# Tilt of a semipolar plane, and $c/a$ from GaN facet angles

## 1. Conventions

- Hexagonal cell: $\mathbf a_1,\mathbf a_2$ of length $a$ at the angle $2\pi/3$; $\mathbf c$ of length $c$ normal to both.
- Plane $(h\,k\,i\,l)$, with $i=-(h+k)$ and $l>0$. Its normal is taken on the $+\mathbf c$ side.
- $\theta$: angle between this normal and $+\mathbf c$. It equals the angle between the plane and the basal plane, which is spanned by $\mathbf a_1$ and $\mathbf a_2$.
- Reciprocal vectors without the factor $2\pi$: $\mathbf b_i\cdot\mathbf a_j=\delta_{ij}$, with $\mathbf a_3=\mathbf c$ in this relation.
- Axis ratio: $r=c/a$.

## 2. The tilt angle

Points $\mathbf R$ of a lattice plane obey $\mathbf G\cdot\mathbf R=\text{const}$ with $\mathbf G=h\mathbf b_1+k\mathbf b_2+l\mathbf b_3$. The difference of two such points is perpendicular to $\mathbf G$, so $\mathbf G$ is the plane normal.

Cartesian components:

$$\mathbf a_1=a(1,0,0),\quad \mathbf a_2=a\left(-\tfrac12,\tfrac{\sqrt3}{2},0\right),\quad \mathbf c=c(0,0,1).$$

The duality relation gives

$$\mathbf b_1=\frac1a\left(1,\tfrac1{\sqrt3},0\right),\quad \mathbf b_2=\frac1a\left(0,\tfrac2{\sqrt3},0\right),\quad \mathbf b_3=\frac1c(0,0,1),$$

$$\mathbf G=\left(\frac ha,\ \frac{h+2k}{\sqrt3\,a},\ \frac lc\right).$$

Squared basal component:

$$G_\perp^2=\frac{1}{a^2}\left[h^2+\frac{(h+2k)^2}{3}\right]=\frac{4}{3a^2}\left(h^2+hk+k^2\right).$$

With $\tan\theta=G_\perp/G_z$ and $G_z=l/c$,

$$\boxed{\tan\theta=\frac{2c\sqrt{h^2+hk+k^2}}{\sqrt3\,a\,l}}$$

Scaling $a$ and $c$ by one factor leaves $\theta$ unchanged. Facet angles therefore determine $r$, but neither $a$ nor $c$ separately.

For the family $(10\bar1l)$:

$$\tan\theta_l=\frac{2r}{\sqrt3\,l},\qquad r=\frac{\sqrt3\,l}{2}\tan\theta_l .$$

For $(10\bar12)$ this is $r=\sqrt3\tan\theta_2$.

## 3. The inverse problem

A GaN stripe from selective-area growth runs along $[\bar12\bar10]$, with $+\mathbf c$ pointing out of the mask. Each sidewall has a lower segment $\{10\bar11\}$ and an upper segment $\{10\bar12\}$. The stripe direction lies in all four planes, since $hu+kv+it+lw=0$ for each of them with $[uvtw]=[\bar12\bar10]$. A cut perpendicular to the stripe thus contains the $c$-axis and all four facet normals, and shows the tilts in true size.

The image has equal scales along both axes. The crystal may be rotated in the image by an unknown angle $\delta$, counted positive clockwise. Angles are read from the image horizontal. The readings below are made for this exercise and rounded to one decimal of a degree.

| Facet | Side | Reading (degrees) |
|---|---|---|
| $(10\bar12)$ | right | 44.6 |
| $(\bar1012)$ | left | 41.8 |
| $(10\bar11)$ | right | 63.1 |
| $(\bar1011)$ | left | 60.7 |

Errors are independent, with zero mean and the same standard deviation $\sigma=$ 0.2°, rounding included.

**Sought:** $r$ and $\delta$, with their uncertainties, and the tilt of $(10\bar12)$ that follows.

## 4. Forward model

A clockwise rotation steepens the right sidewall and flattens the left one by the same angle:

$$\alpha_{R,l}=\theta_l(r)+\delta,\qquad \alpha_{L,l}=\theta_l(r)-\delta .$$

Half-sum and half-difference separate the unknowns:

$$\bar\theta_l=\frac{\alpha_{R,l}+\alpha_{L,l}}2,\qquad \delta_l=\frac{\alpha_{R,l}-\alpha_{L,l}}2 .$$

## 5. Inference from the $(10\bar12)$ pair

- Tilt: $\bar\theta_2=$ 43.2°.
- Rotation: $\delta_2=$ 1.4°.
- Axis ratio: $r_2=\sqrt3\tan\bar\theta_2=$ 1.627.

If $\delta$ were set to zero, the right reading alone would give $r=$ 1.708 and the left one alone $r=$ 1.549. The half-sum removes this contradiction.

**Error of $r_2$.** Differentiate $\ln r=\ln\tan\theta_l+\text{const}$:

$$\frac{dr}{r}=\frac{d\theta}{\sin\theta\cos\theta}=\frac{2\,d\theta}{\sin2\theta},\qquad g_l\equiv\frac{d\theta_l}{dr}=\frac{\sin2\theta_l}{2r}.$$

The half-sum of two independent readings has standard deviation $\sigma/\sqrt2$. Hence, with $\sigma$ in radians,

$$\sigma_{r,l}=\frac{\sigma}{\sqrt2\,g_l}=\frac{\sqrt2\,r\,\sigma}{\sin2\theta_l}.$$

Result: $\sigma_{r,2}=$ 0.0080.

**Second-order term.** For a zero-mean error $\varepsilon$ of $\bar\theta_2$,

$$\langle\tan(\theta+\varepsilon)\rangle\approx\tan\theta+\frac{\tan\theta}{\cos^2\theta}\,\langle\varepsilon^2\rangle,\qquad \langle\varepsilon^2\rangle=\frac{\sigma^2}{2}.$$

This shifts the mean of $r_2$ by 1.9 × 10⁻⁵, less than one hundredth of $\sigma_{r,2}$. First-order propagation is kept below.

**Best tilt.** At fixed angular error, $\sigma_{r,l}/r$ is smallest at $\sin2\theta=1$, that is $\theta=\pi/4$. The $(10\bar12)$ tilt lies closer to $\pi/4$ than the $(10\bar11)$ tilt does, so it fixes $r$ more sharply.

## 6. The $(10\bar11)$ pair and a test of the indices

- Tilt: $\bar\theta_1=$ 61.9°.
- Axis ratio: $r_1=\tfrac{\sqrt3}{2}\tan\bar\theta_1=$ 1.622, with $\sigma_{r,1}=$ 0.0096.

The ratio of the two tangents is free of $r$:

$$q=\frac{\tan\theta_1}{\tan\theta_2}=2 .$$

The relative errors of the tangents add in quadrature:

$$\frac{\sigma_q}{q}=\sqrt2\,\sigma\sqrt{\frac1{\sin^22\theta_1}+\frac1{\sin^22\theta_2}} .$$

The readings give $q=$ 1.994 with $\sigma_q=$ 0.015. The deviation from 2 is smaller than $\sigma_q$, so the data agree with the ratio $1:2$ of the last indices.

This test leaves a common factor open. Planes $(10\bar1n)$ and $(10\bar1\,2n)$ have the same $q$, and the same readings would then yield $n$ times the axis ratio. The value $n=1$ is a premise, contained in the facet labels of the table.

## 7. All four readings together

Least squares minimises

$$\chi^2=\frac1{\sigma^2}\sum_{l=1,2}\left[(\alpha_{R,l}-\theta_l-\delta)^2+(\alpha_{L,l}-\theta_l+\delta)^2\right].$$

Insert $\alpha_{R,l}=\bar\theta_l+\delta_l$ and $\alpha_{L,l}=\bar\theta_l-\delta_l$. The cross terms cancel:

$$\chi^2=\frac2{\sigma^2}\sum_l\left[(\bar\theta_l-\theta_l(r))^2+(\delta_l-\delta)^2\right].$$

The two unknowns decouple.

**Rotation.** The minimum over $\delta$ is the mean of $\delta_1$ and $\delta_2$:

$$\hat\delta=\frac{\alpha_{R,1}-\alpha_{L,1}+\alpha_{R,2}-\alpha_{L,2}}4 .$$

**Axis ratio.** Near the minimum, $\bar\theta_l-\theta_l(r)\approx g_l(r_l-r)$. The sum $\sum_l g_l^2(r_l-r)^2$ is smallest at

$$\hat r\approx\frac{w_1r_1+w_2r_2}{w_1+w_2},\qquad w_l=\frac1{\sigma_{r,l}^2}=\frac{2g_l^2}{\sigma^2}.$$

The weighted mean is 1.6246. The numerical root of $\partial\chi^2/\partial r=0$, with the full arctangents, is 1.6246. The latter is used as $\hat r$.

The tilt part of $\chi^2$, $(2/\sigma^2)\sum_l(\bar\theta_l-\theta_l(r))^2$, is plotted against $r$ for each facet pair alone and for both together, with the four readings and $\sigma=$ 0.2° held fixed. The $(10\bar12)$ curve is narrower than the $(10\bar11)$ curve, and their sum is narrower than either. Its minimum at $\hat r$ lies between the minima of the two pairs.

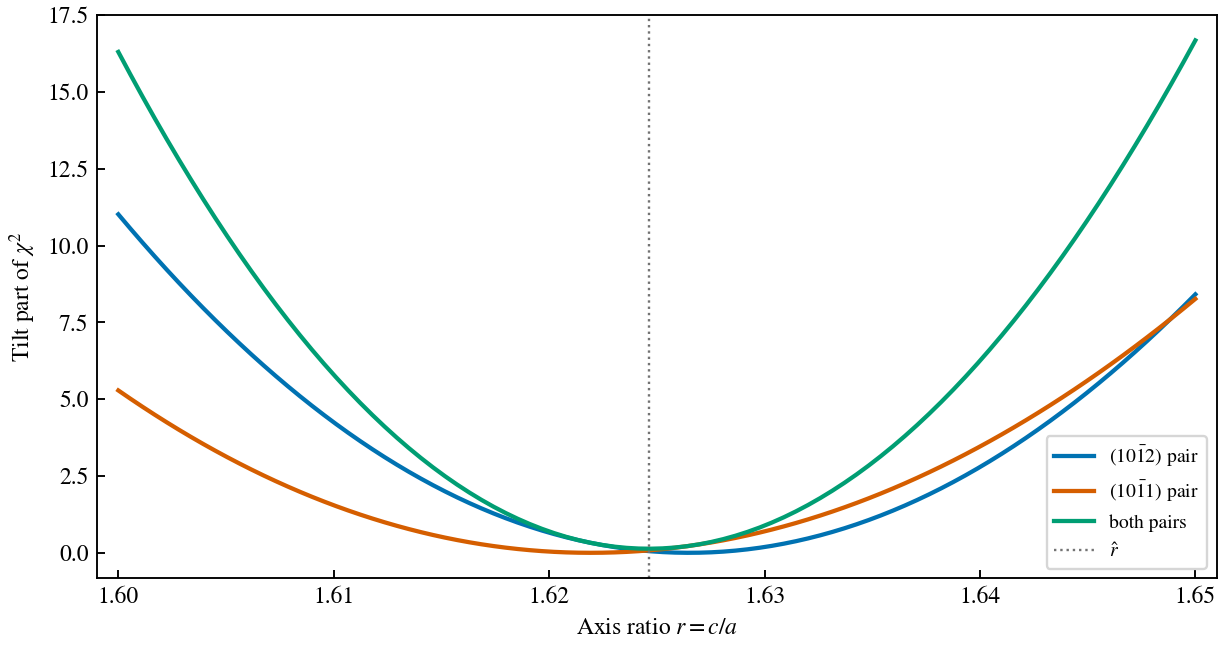

**Covariance.** Order the readings as in the table. The derivatives with respect to $(r,\delta)$ form

$$J=\begin{pmatrix}g_2&1\\ g_2&-1\\ g_1&1\\ g_1&-1\end{pmatrix},\qquad
\sigma^2(J^TJ)^{-1}=\sigma^2\begin{pmatrix}\dfrac1{2(g_1^2+g_2^2)}&0\\ 0&\dfrac14\end{pmatrix}.$$

Therefore

$$\sigma_r=\frac{\sigma}{\sqrt{2(g_1^2+g_2^2)}}=\frac1{\sqrt{w_1+w_2}},\qquad \sigma_\delta=\frac\sigma2 ,$$

and to first order the errors of $\hat r$ and $\hat\delta$ are uncorrelated.

**Goodness of fit.** Four readings minus two parameters leave two degrees of freedom, so the linearised model has the expectation $\langle\chi^2\rangle=2$. The fit gives $\chi^2=$ 1.13, below this expectation. The scatter of the readings gives no reason to enlarge $\sigma$.

## 8. A systematic error: oblique cut

Let the cut still contain the $c$-axis but be turned about it by $\varphi$ from the perpendicular position. Let $x$ run along the basal part of the facet normal and $z$ along $\mathbf c$. The facet obeys

$$x\sin\theta+z\cos\theta=\text{const}.$$

A horizontal distance $u$ in the cut advances $x$ by $u\cos\varphi$. The apparent tilt $\theta'$ is then

$$\tan\theta'=\left|\frac{dz}{du}\right|=\tan\theta\,\cos\varphi .$$

Every facet of the set acquires the same factor. The ratio $q$ is unchanged and cannot reveal $\varphi$. The inferred axis ratio is $r'=r\cos\varphi$, which is too small; the correction is

$$r-r'=r'\left(\frac1{\cos\varphi}-1\right).$$

For an assumed $\varphi=$ 2° and $r'=\hat r$, the correction is 9.9 × 10⁻⁴, less than $\sigma_r$. It equals $\sigma_r$ when $\cos\varphi=\hat r/(\hat r+\sigma_r)$, at $\varphi=$ 5.0°.

## 9. Result

The tilt of $(10\bar12)$ follows from the fit as $\hat\theta_2=\arctan(\hat r/\sqrt3)$, with $\sigma_{\theta_2}=g_2\sigma_r$.

| Quantity | Value | Standard uncertainty |
|---|---|---|
| $c/a$ | 1.625 | 0.006 |
| Image rotation $\delta$ (degrees) | 1.3 | 0.1 |
| Tilt of $(10\bar12)$ (degrees) | 43.2 | 0.11 |

These values hold for the made-up readings under three premises: a perpendicular cut, equal image scales and the facet indices of the table. The uncertainties contain the independent reading errors; the correction for an oblique cut is separate.